## Stationary phase: where do the square root and the π/4 come from, and what do they say about a zone plate?

For a real phase $p$ and a large parameter $L$, I use

$$\int g\,e^{iLp}\,dx\sim\sum_{p'(x_0)=0} g(x_0)\sqrt{\frac{2\pi}{L|p''(x_0)|}}\;e^{iLp(x_0)+i\frac{\pi}{4}\operatorname{sgn}p''(x_0)} .$$

How is this derived, and what do the endpoints add? Why does it make a wave packet travel at $d\omega/dk$? And how do I apply it to the Fresnel zones of a gold X-ray zone plate at 8 keV?

---

## Answer

**Conventions.** $L>0$ is dimensionless and tends to infinity. The functions $g$ and $p$ are smooth on $[a,b]$, $p$ is real, and $p'(a)$ and $p'(b)$ are nonzero. At each stationary point $p''\neq0$. Waves carry the time factor $e^{-i\omega t}$, and $[F]_a^b=F(b)-F(a)$.

### Problem 1: the Fresnel integral

Show that for real $\alpha\ne0$

$$\int_{-\infty}^{\infty}e^{i\alpha u^2}du=\sqrt{\frac{\pi}{|\alpha|}}\;e^{i\frac{\pi}{4}\operatorname{sgn}\alpha}.$$

**Solution.** For $\operatorname{Re}\gamma>0$ the Gaussian integral is $\int e^{-\gamma u^2}du=\sqrt{\pi/\gamma}$ with the principal root. Put $\gamma=\varepsilon-i\alpha$ and let $\varepsilon\to0^+$. Integration by parts gives

$$\int_R^\infty e^{-\gamma u^2}du=\frac{e^{-\gamma R^2}}{2\gamma R}-\int_R^\infty\frac{e^{-\gamma u^2}}{2\gamma u^2}du .$$

The tail is therefore at most $1/(|\gamma|R)\le1/(|\alpha|R)$ for every $\varepsilon$, so the limit may be taken under the integral. Since $-i\alpha=|\alpha|e^{-i\frac{\pi}{2}\operatorname{sgn}\alpha}$, its inverse square root has the phase $+\frac{\pi}{4}\operatorname{sgn}\alpha$.

At $\varepsilon=0$ the same step, repeated once, gives the tail for large $|\alpha|$ and fixed $R>0$:

$$\int_R^\infty e^{i\alpha u^2}du=-\frac{e^{i\alpha R^2}}{2i\alpha R}+O(\alpha^{-2}).$$

### Problem 2: no stationary point

Let $p'\neq0$ on all of $[a,b]$. Find the leading term of $I=\int_a^b g\,e^{iLp}dx$.

**Solution.** Write $e^{iLp}=(e^{iLp})'/(iLp')$ and integrate by parts:

$$I=\left[\frac{g\,e^{iLp}}{iLp'}\right]_a^b-\frac{1}{iL}\int_a^b\left(\frac{g}{p'}\right)'e^{iLp}dx .$$

The last integral has the same form as $I$, so it is $O(1/L)$, and its contribution is $O(L^{-2})$. The endpoints thus give terms of order $1/L$, with a plus sign at $b$ and a minus sign at $a$.

### Problem 3: one stationary point inside

Let $p'$ vanish at one point $x_0$, with $a<x_0<b$, and let $\sigma=\operatorname{sgn}p''(x_0)$. Find $I$ up to $O(L^{-3/2})$.

**Solution.** Taylor's theorem gives $p(x)-p(x_0)=(x-x_0)^2r(x)$ with $r$ smooth and $r(x_0)=p''(x_0)/2$. Because $p'$ has no other zero, $\sigma r>0$ on $[a,b]$. Hence $s=(x-x_0)\sqrt{\sigma r(x)}$ is a smooth, increasing variable, and

$$I=e^{iLp(x_0)}\int_{s_a}^{s_b}G(s)\,e^{i\sigma Ls^2}ds,\qquad G=g\,\frac{dx}{ds},\qquad G(0)=g(x_0)\sqrt{\frac{2}{|p''(x_0)|}} .$$

Split $G(s)=G(0)+sH(s)$, with $H$ smooth.

*Constant part.* Take the full line from Problem 1 and subtract both tails:

$$G(0)\left\{\sqrt{\frac{\pi}{L}}\,e^{i\sigma\pi/4}+\left[\frac{e^{i\sigma Ls^2}}{2i\sigma Ls}\right]_{s_a}^{s_b}\right\}+O(L^{-2}).$$

*Remaining part.* Integrate by parts:

$$\int_{s_a}^{s_b} sH\,e^{i\sigma Ls^2}ds=\left[\frac{H\,e^{i\sigma Ls^2}}{2i\sigma L}\right]_{s_a}^{s_b}-\frac{1}{2i\sigma L}\int_{s_a}^{s_b} H'e^{i\sigma Ls^2}ds .$$

Splitting $H'$ in the same way shows that its integral is $O(L^{-1/2})$, so the last term is $O(L^{-3/2})$.

The two brackets add up to $[G\,e^{i\sigma Ls^2}/(2i\sigma Ls)]$. Differentiating $p-p(x_0)=\sigma s^2$ gives $p'=2\sigma s\,ds/dx$, hence $G/(2\sigma s)=g/p'$. With the factor $e^{iLp(x_0)}$ restored, the brackets are the endpoint terms of Problem 2:

$$I=g(x_0)\sqrt{\frac{2\pi}{L|p''(x_0)|}}\,e^{iLp(x_0)+i\sigma\pi/4}+\left[\frac{g\,e^{iLp}}{iLp'}\right]_a^b+O(L^{-3/2}).$$

The square root and the $\pi/4$ both come from the Fresnel integral.

### Problem 4: several stationary points

Extend the result to finitely many interior stationary points, and apply it to $J_0(L)=\frac{1}{2\pi}\int_{-\pi}^{\pi}e^{iL\sin\theta}d\theta$.

**Solution.** Cut $[a,b]$ at points between neighbouring stationary points. Each cut is the upper end of one piece and the lower end of the next, so its two endpoint terms cancel. What remains is the sum over stationary points plus the terms at $a$ and $b$.

For $J_0$ the phase $\sin\theta$ is stationary at $\theta=\pm\pi/2$, where $p=\pm1$ and $p''=\mp1$. The terms at $\pm\pi$ cancel by periodicity. Therefore

$$J_0(L)=\frac{1}{2\pi}\sqrt{\frac{2\pi}{L}}\left(e^{i(L-\pi/4)}+e^{-i(L-\pi/4)}\right)+O(L^{-3/2})=\sqrt{\frac{2}{\pi L}}\cos\!\left(L-\frac{\pi}{4}\right)+O(L^{-3/2}).$$

### Problem 5: a wave packet

Let

$$u(x,t)=\frac{1}{2\pi}\int A(k)\,e^{i(kx-\omega(k)t)}dk ,$$

where $\omega$ and $A$ are smooth and $A$ vanishes outside a finite interval on which $\omega''\neq0$. All quantities are measured in fixed units. Find $u$ for large $t$ along the line $x=Vt$.

**Solution.** Here $t$ plays the part of $L$, and $p(k)=kV-\omega(k)$. The stationary point obeys $\omega'(k_0)=V$, and $p''=-\omega''$. Since $\omega'$ is monotonic on the interval, there is at most one such point. If it lies inside the interval,

$$u(Vt,t)=\frac{A(k_0)}{\sqrt{2\pi t\,|\omega''(k_0)|}}\;e^{i(k_0x-\omega(k_0)t)-i\frac{\pi}{4}\operatorname{sgn}\omega''(k_0)}+O(t^{-3/2}).$$

The endpoint terms vanish with $A$. The wavenumber $k_0$ is thus found at $x=\omega'(k_0)\,t$: it travels at the group velocity $d\omega/dk$. Along that line the amplitude falls as $t^{-1/2}$, a law that rests on $\omega''(k_0)\ne0$.

### Problem 6: from packets to Fresnel diffraction

A scalar wave of wavenumber $k=2\pi/\lambda$ has the field $U_0(x)$ in the plane $z=0$ and does not depend on $y$. In the paraxial model a component $e^{i\kappa x}$ acquires the phase $kz-\kappa^2z/(2k)$. Find the field at $(X,z)$.

**Solution.** This is the integral of Problem 5 with $z$ in place of $t$ and $\kappa^2/(2k)$ in place of $\omega$. The response to a line source at $x$ is

$$K=\frac{e^{ikz}}{2\pi}\int_{-\infty}^{\infty} e^{i\kappa(X-x)-i\kappa^2z/(2k)}d\kappa .$$

Complete the square in $\kappa$ and use Problem 1 with $\alpha=-z/(2k)$:

$$K=\frac{e^{ikz-i\pi/4}}{\sqrt{\lambda z}}\,e^{i\pi(X-x)^2/(\lambda z)},\qquad U(X,z)=\int K\,U_0(x)\,dx .$$

### Problem 7: the zone plate as a sum of lenses

A thin linear zone plate has edges at $x_n^2=n\lambda f$. At each edge the extra path to the line focus at distance $f$, $x^2/(2f)$ in the paraxial model, is a multiple of $\lambda/2$. Odd zones $n=1,3,\dots$ are open, and even zones carry metal bars with the complex transmission factor $\tau$. An opaque frame limits the plate to $|x|<a$, with $a^2=N\lambda f$. A plane wave of unit amplitude falls on it. Find the first-order field for $z\neq f$.

**Solution.** As a function of $w=x^2/(\lambda f)$ the transmission has period 2, so it equals $\sum_m c_m e^{-i\pi mw}$. The first coefficient is

$$c_1=\frac12\left(\int_0^1e^{i\pi w}dw+\tau\int_1^2e^{i\pi w}dw\right)=\frac{i(1-\tau)}{\pi}.$$

The term $m=1$ carries the phase $-kx^2/(2f)$ of a converging cylindrical lens. Set $\xi=x/a$, $\Xi=X/a$, $\zeta=z/f$ and $L=\pi N$. Then

$$U_1=c_1e^{ikz-i\pi/4}\sqrt{\frac{N}{\zeta}}\int_{-1}^{1}e^{iLp(\xi)}d\xi,\qquad p=\frac{(\xi-\Xi)^2}{\zeta}-\xi^2 .$$

The large parameter is $\pi$ times the number of zones in half the aperture. The stationary point and the curvature are

$$\xi_0=\frac{\Xi}{1-\zeta},\qquad p''=\frac{2(1-\zeta)}{\zeta},\qquad p(\xi_0)=-\frac{\Xi^2}{1-\zeta}.$$

The first relation reads $X=x_0(1-z/f)$, the straight ray from $x_0$ to the focus. For $|X|<a|1-\zeta|$ the point lies inside the aperture, and the leading term is

$$U_1\simeq\frac{c_1}{\sqrt{|1-z/f|}}\;e^{ikz-ikX^2/[2(f-z)]}\times\begin{cases}1,&z<f\\ e^{-i\pi/2},&z>f.\end{cases}$$

The change of sign of $p''$ puts a phase step of $-\pi/2$ between the two sides of the line focus. The leading intensity times the width $2a|1-\zeta|$ of the lit strip is $2a|c_1|^2$ at every such $z$, so the flux is conserved.

**Edges.** On the axis $p=q\xi^2$ with $q=1/\zeta-1$. Seen from that point, with the lens phase included, half the aperture holds

$$M=N|q|=\frac{a^2}{\lambda}\left|\frac1z-\frac1f\right|$$

Fresnel zones, since the phase $Lp$ changes by $\pi$ across each. The two endpoints together give $e^{iLq}/(iLq)$. Dividing by the stationary term $\sqrt{\pi/(L|q|)}\,e^{\pm i\pi/4}$, whose sign is that of $q$, yields

$$|U_1|\simeq\frac{|c_1|}{\sqrt{|1-z/f|}}\left|1+\frac{e^{i\pi(M-3/4)}}{\pi\sqrt M}\right| .$$

Adding the two endpoint terms to the stationary term turns the constant level 1 into a ripple, plotted here against $M$ for points on the axis, together with the full first-order Fresnel integral; both are divided by the stationary-point modulus $|c_1|/\sqrt{|1-z/f|}$, so that the ratio depends on $M$ alone. With several zones in half the aperture the two curves nearly coincide, and their ripple about 1 shrinks as $M$ grows. Below one zone, towards the focus, they separate: the full integral drops well below 1, while the edge formula stays above it over the plotted range.

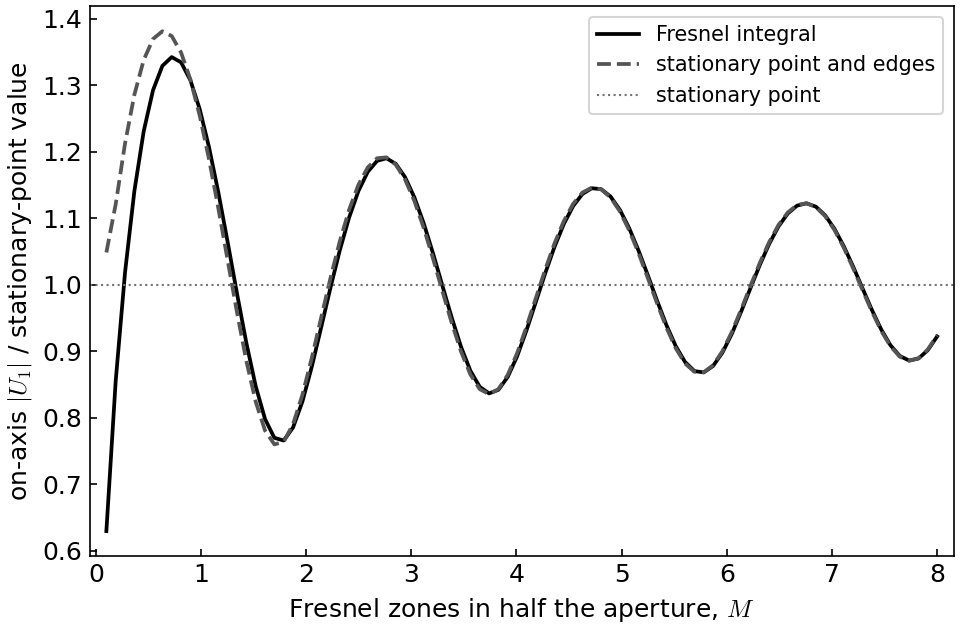

### Problem 8: numbers at 8 keV

Take $N=$ 200 and $f=$ 100 mm. The gold bars are modelled by $\tau=\rho e^{-i\varphi}$ with the assumed values $\rho=$ 0.7 and $\varphi=$ 2.5 rad. Find the first-order field on the axis at $z=\tfrac34f$, $z=f$ and $z=\tfrac32f$.

**Solution.** The wavelength is $\lambda=hc/E=$ 0.155 nm. The half-aperture is $a=\sqrt{N\lambda f}=$ 55.7 μm, and the outermost zone is 139 nm wide.

*Paraxial check.* The next term in the expansion of $\sqrt{k^2-\kappa^2}\,z$ has the magnitude $\kappa^4z/(8k^3)$. The steepest first-order ray has $|\kappa|=ka/f$, which gives 7.3 × 10⁻⁵ rad at $z=\tfrac32f$.

*Away from the focus.* Both planes have $|1/z-1/f|=1/(3f)$, so both see $M=N/3=$ 66.7 zones. The central one reaches out to $|x|=a/\sqrt M=$ 6.82 μm. The relative size of the edge term is $1/(\pi\sqrt M)=$ 0.0390. The table compares the formulas with numerical integration of the first-order Fresnel integral of Problem 7.

| On-axis ratio of $U_1$ to $c_1$, modulus | $z=\tfrac34f$ | $z=\tfrac32f$ |
|---|---|---|
| stationary point | 2.000 | 1.414 |
| stationary point and edges | 2.075 | 1.468 |
| numerical integral | 2.075 | 1.468 |

*At the focus.* For $z=f$ and $X=0$ the phase $p$ vanishes identically, so $p''\ne0$ fails. The integral over $\xi$ is then 2, and $|U_1|^2=4N|c_1|^2$.

*Intensities.* The assumed bars give $|c_1|^2=|1-\tau|^2/\pi^2=$ 0.265. In units of the incident intensity, the first-order part on the axis, with edge terms included away from the focus, is

- 1.14 at $z=\tfrac34f$,
- 212 at $z=f$,
- 0.570 at $z=\tfrac32f$.

These intensities belong to the model with the assumed $\tau$. The ratios in the table do not depend on $\tau$: it enters $U_1$ through the factor $c_1$, which divides out.